\section*{Carrier-limited transmission: response to a changed guide}

\textbf{Question.} An ion-implanted silicon guide at 300 K carries a continuous wave of vacuum wavelength 1550 nm. Its carrier lifetime is 80 ps, its length 1 mm, and the intensity just inside the entrance is 20 W\,$\mu$m$^{-2}$. One quantity at a time is changed:
\begin{enumerate}
\item the lifetime is halved;
\item the input intensity is doubled;
\item the linear loss coefficient is doubled;
\item the length is doubled.
\end{enumerate}
In which direction does the output intensity move, and by what factor?

\subsection*{Premises and result}

Convention: $I(z)$ is the intensity inside the guide, taken as uniform over the cross-section, and $I_0=I(0)$. The wave runs in one direction. The coefficients $a$ (linear loss), $b$ (two-photon absorption) and $\sigma$ (absorption cross-section per electron--hole pair) are constants, and all refer to intensity, not amplitude.

The photon energy is 0.800 eV. The model takes the gap of crystalline silicon, 1.12 eV (compiled value, Wing 2021). One photon falls short of this gap, while two together exceed it. Linear loss is assumed to create no carriers.

Two-photon absorption removes the power $bI^2$ per volume. Each pair created costs the energy of two photons, and pairs recombine with the single lifetime $\tau$ without diffusing. In the steady state
\begin{equation}
N=\frac{\tau b I^2}{2\hbar\omega}.
\end{equation}
The carriers add the loss $\sigma N I$, so the full balance is
\begin{equation}
\frac{dI}{dz}=-aI-bI^2-KI^3,\qquad K=\frac{\sigma\tau b}{2\hbar\omega}.
\end{equation}
Carrier loss exceeds two-photon loss when $KI^3>bI^2$, that is, when
\begin{equation}
I>I_c=\frac{2\hbar\omega}{\sigma\tau}.
\end{equation}
The coefficient $b$ cancels from $I_c$. A short lifetime raises $I_c$.

For $I\gg I_c$ along the whole guide, drop $bI^2$. With $u=I^{-2}$ the reduced balance becomes linear, $du/dz=2(au+K)$, and
\begin{equation}
\frac{1}{I(L)^2}=\frac{e^{2aL}}{I_0^2}+\frac{K}{a}\left(e^{2aL}-1\right).
\end{equation}
Inverting gives
\begin{equation}
I(L)=\frac{I_0e^{-aL}}{\sqrt{1+X}},\qquad
X=\frac{KI_0^2}{a}\left(1-e^{-2aL}\right).
\end{equation}
Dividing the reduced balance by $I$ and integrating gives a second form:
\begin{equation}
\ln\frac{I(L)}{I_0}=-aL-K\int_0^L I^2\,dz .
\end{equation}

\subsection*{Prediction by reasoning}

Let $r$ be the new output divided by the old one, and $T=I(L)/I_0$ the original transmission.

\textbf{Lifetime halved: output rises.} $K$ is proportional to $\tau$, so $K$ and $X$ are halved. Fewer carriers absorb, but the surviving light creates more of them than it would at the old intensity. The gain is therefore limited:
\begin{equation}
1<r_\tau=\sqrt{\frac{1+X}{1+X/2}}<\sqrt2 .
\end{equation}

\textbf{Input doubled: output rises, transmission falls.} $X$ grows fourfold, because the carrier density follows the square of the intensity:
\begin{equation}
1<r_I=2\sqrt{\frac{1+X}{1+4X}}<2 .
\end{equation}

\textbf{Linear loss doubled: output falls, by less than the added linear factor.} In the expression for $1/I(L)^2$ both terms grow with $a$, since $(e^{2aL}-1)/a=2\int_0^L e^{2as}\,ds$. The intensity is thus lower at every $z>0$. By the logarithmic form, carrier loss then shrinks and returns part of the added loss:
\begin{equation}
e^{-aL}<r_a=e^{-aL}\sqrt{\frac{1+X}{1+X(1+e^{-2aL})/2}}<1 .
\end{equation}

\textbf{Length doubled: output falls, but the second half transmits more than the first.} The second half receives $I(L)<I_0$, and transmission decreases with input intensity. Linear loss remains, so
\begin{equation}
T<r_L=e^{-aL}\sqrt{\frac{1+X}{1+X(1+e^{-2aL})}}<e^{-aL}.
\end{equation}

\subsection*{Calculation}

Assumed model parameters are $\sigma=$ 0.0015 nm$^2$, $b=$ 0.005 nm/W and $a=$ 0.5 cm$^{-1}$. The factors below belong to this model. The coefficient $a$ is held fixed while $\tau$ changes.

The crossover intensity is $I_c=$ 2.14 W\,$\mu$m$^{-2}$. Further, $aL=$ 0.0500, $KI_0^2L=$ 0.936 and $X=$ 1.78. The original transmission is $T=$ 0.570, and the original output is 11.4 W\,$\mu$m$^{-2}$.

The premise $I\gg I_c$ is tested by restoring $bI^2$. Separating variables in the full balance, with $w=I/I_0$, gives the output fraction $y$ from
\begin{equation}
\int_y^1\frac{dw}{aL\,w+bI_0L\,w^2+KI_0^2L\,w^3}=1 .
\end{equation}
For each change, the altered parameters are inserted, and $y$ refers to the altered input. In the table, $r$ comes from the reduced formulas. The last three columns come from the full balance: output $I_{\rm f}$ in W\,$\mu$m$^{-2}$, response factor $r_{\rm f}$, and the ratio of output to the crossover intensity of that case.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $r$ & $I_{\rm f}(L)$ & $r_{\rm f}$ & $I_{\rm f}(L)/I_c$\\
\hline
Original & 1 & 10.9 & 1 & 5.09\\
$\tau$ halved & 1.21 & 13.0 & 1.20 & 3.05\\
$I_0$ doubled & 1.17 & 12.7 & 1.17 & 5.95\\
$a$ doubled & 0.966 & 10.5 & 0.966 & 4.92\\
$L$ doubled & 0.757 & 8.06 & 0.741 & 3.77\\
\hline
\end{tabular}
\end{center}

Intensity falls along the guide, so the exit is where carrier loss has its smallest lead over two-photon loss. The output exceeds the crossover intensity in every row: carrier loss is the larger nonlinear loss throughout the guide in all five cases. The full balance also confirms all four predicted directions.

The curve for doubled input starts at twice the original intensity but has lost most of that lead by the original exit at 1 mm. Plotted is the intensity along the guide from the reduced formula, with $\sigma=$ 0.0015 nm$^2$ and $b=$ 0.005 nm/W held fixed and one of $\tau$, $I_0$ and $a$ changed at a time. The effect of doubling the length is read from the original curve at 2 mm, where it is lower but falls less steeply than near the entrance.

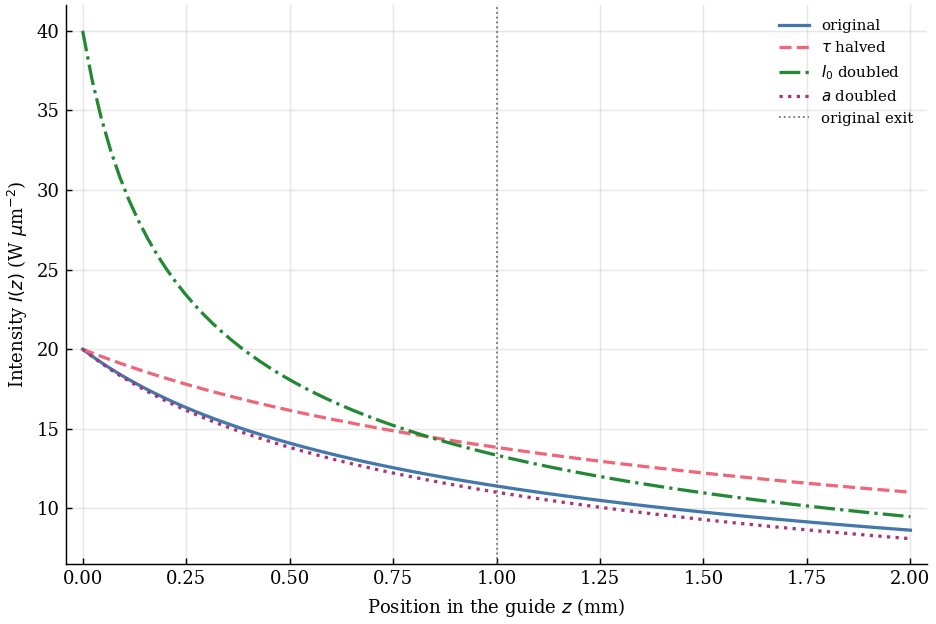

\subsection*{Answer}

In the reduced model:
\begin{itemize}
\item Halving the lifetime raises the output by 21.3 percent.
\item Doubling the input raises the output by 17.0 percent, while the transmission falls to 0.334.
\item Doubling the linear loss lowers the output by 3.39 percent. The added linear factor alone would lower it by 4.88 percent.
\item Doubling the length lowers the output by 24.3 percent. The first half alone removes 43.0 percent of its input.
\end{itemize}

The changes of lifetime and input are linked: at fixed $a$, $b$, $\sigma$, $\omega$ and $L$, the reduced transmission depends on $\tau$ and $I_0$ through the product $\tau I_0^2$. To double the input without changing the transmission, the lifetime must drop to one quarter. This also multiplies $I_c$ by four, so $I/I_c$ is halved at every point of the guide, and the condition $I\gg I_c$ must be checked again.